# Ion composition from a pulsed BF₃ sheath

At a known voltage, two timed sheath thicknesses and one charge reading determine the density and composition of a BF₂⁺/BF⁺ mixture.

## Model

A planar wafer is held at $-V$ relative to a uniform plasma of total ion density $n$. Species $j$ has charge $e$, mass $M_j$ and density fraction $f_j$. The premises are:

- Ions rest until the sheath edge uncovers them (no Bohm drift).
- The sheath, of thickness $s(t)$, is collisionless and free of electrons, with zero field at its edge.
- The sheath is quasi-static: each ion current density $J_j$ is uniform across it.

The moving edge supplies $J_j=ef_jn\dot s$, so species $j$ makes up the fraction $f_j$ of the uncovered ions. Let $U(x)$ be the potential drop at distance $x$ from the edge. Ions there have speed $\sqrt{2eU/M_j}$, and Poisson's equation reads

$$\varepsilon_0U''=\frac{\sum_jJ_j\sqrt{M_j}}{\sqrt{2eU}}.$$

With $U(0)=U'(0)=0$ and $U(s)=V$, the solution is $U=V(x/s)^{4/3}$, provided that

$$en\mu\,s^2\dot s=\frac49\varepsilon_0\sqrt{2e}\,V^{3/2},\qquad \mu\equiv\sqrt{M_\mathrm{eff}}=\sum_jf_j\sqrt{M_j}.\tag{1}$$

## Data

These readings are made for the exercise and rounded. $Q$ is $\sum_jJ_j$ integrated from $t_1$ to $t_2$.

| Quantity | Value | Standard error |
|---|---|---|
| $V$ | 20.0 kV | 0.1 kV |
| $s_1$, at $t_1$ = 2.0 µs | 45.1 mm | 0.5 mm |
| $s_2$, at $t_2$ = 10.0 µs | 76.4 mm | 0.5 mm |
| $Q$ | 5.01 nC/cm² | 0.05 nC/cm² |

For ¹¹B, the masses are $M_a$ = 49.0 amu (BF₂⁺) and $M_b$ = 30.0 amu (BF⁺). The unknowns are $n$ and the BF₂⁺ fraction $f$.

## Inversion

Integrating the current gives

$$n=\frac{Q}{e(s_2-s_1)}.$$

Integrating (1) gives $en\mu(s_2^3-s_1^3)=\frac43\varepsilon_0\sqrt{2e}\,V^{3/2}(t_2-t_1)$. Eliminating $n$, with $S=s_1^2+s_1s_2+s_2^2$,

$$\mu=\frac{4\varepsilon_0\sqrt{2e}\,V^{3/2}(t_2-t_1)}{3QS},\qquad f=\frac{\mu-\sqrt{M_b}}{\sqrt{M_a}-\sqrt{M_b}}.\tag{2}$$

The data yield $n$ = 9.99 × 10⁹ cm⁻³, $M_\mathrm{eff}$ = 42.8 amu and $f$ = 0.70. The solution is unique, and admissible because $M_b<M_\mathrm{eff}<M_a$.

Eliminating $n$ amounts to finding where the two integrated relations cross, and the plot shows the density that each requires as a function of $f$, with all readings held at their tabulated values. The density from the sheath growth falls steadily as $1/\mu$, from 1.19 × 10¹⁰ cm⁻³ for pure BF⁺ to 9.34 × 10⁹ cm⁻³ for pure BF₂⁺, while the density from the charge does not depend on $f$. The curves therefore meet only once, at $f$ = 0.70.

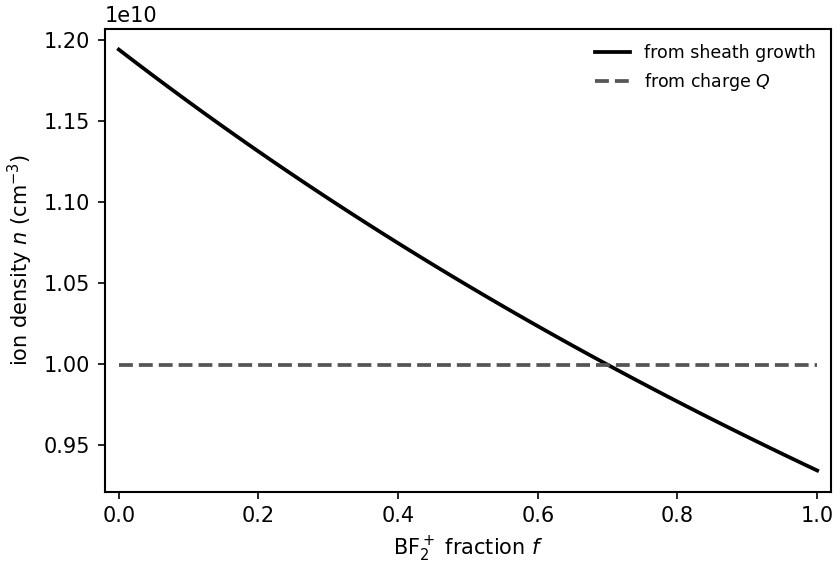

## Error propagation

We work to first order, with independent reading errors and with times and masses taken as error-free. Logarithmic differentiation gives

$$\frac{\delta n}{n}=\frac{\delta Q}{Q}-\frac{\delta s_2-\delta s_1}{s_2-s_1},$$

$$\frac{\delta\mu}{\mu}=\frac32\frac{\delta V}{V}-\frac{\delta Q}{Q}-\frac{2s_1+s_2}{S}\,\delta s_1-\frac{s_1+2s_2}{S}\,\delta s_2.\tag{3}$$

Added in quadrature, the errors give 2.5% for $n$. The four terms of (3) contribute 0.75%, 1.0%, 0.74% and 0.87%, which combine to 1.7% for $\mu$. From (2),

$$\delta f=G\,\frac{\delta\mu}{\mu},\qquad G=\frac{\mu}{\sqrt{M_a}-\sqrt{M_b}}.$$

The gain is $G$ = 4.30, so within the model **$f$ = 0.70 ± 0.07**.

## Dose composition

Each uncovered ion carries one boron atom and on average $1+f$ fluorine atoms. The doses uncovered between the readings are therefore

$$D_\mathrm{B}=Q/e,\qquad D_\mathrm{F}=(1+f)\,Q/e.$$

The boron dose, 3.13 × 10¹⁰ cm⁻², is independent of $f$ and has the relative error of $Q$. In the fluorine dose, $Q$ enters both directly and through $f$:

$$\frac{\delta D_\mathrm{F}}{D_\mathrm{F}}=\frac{\delta Q}{Q}+k\,\frac{\delta\mu}{\mu},\qquad k=\frac{G}{1+f}.$$

Inserting (3) gives $\delta Q/Q$ the coefficient $1-k$. Since $k$ = 2.53 exceeds 1, a charge reading that is too high lowers the inferred fluorine dose. Adding this term in quadrature to the other three, each multiplied by $k$, gives $D_\mathrm{F}$ = 5.3 × 10¹⁰ cm⁻² with a standard error of 3.8%.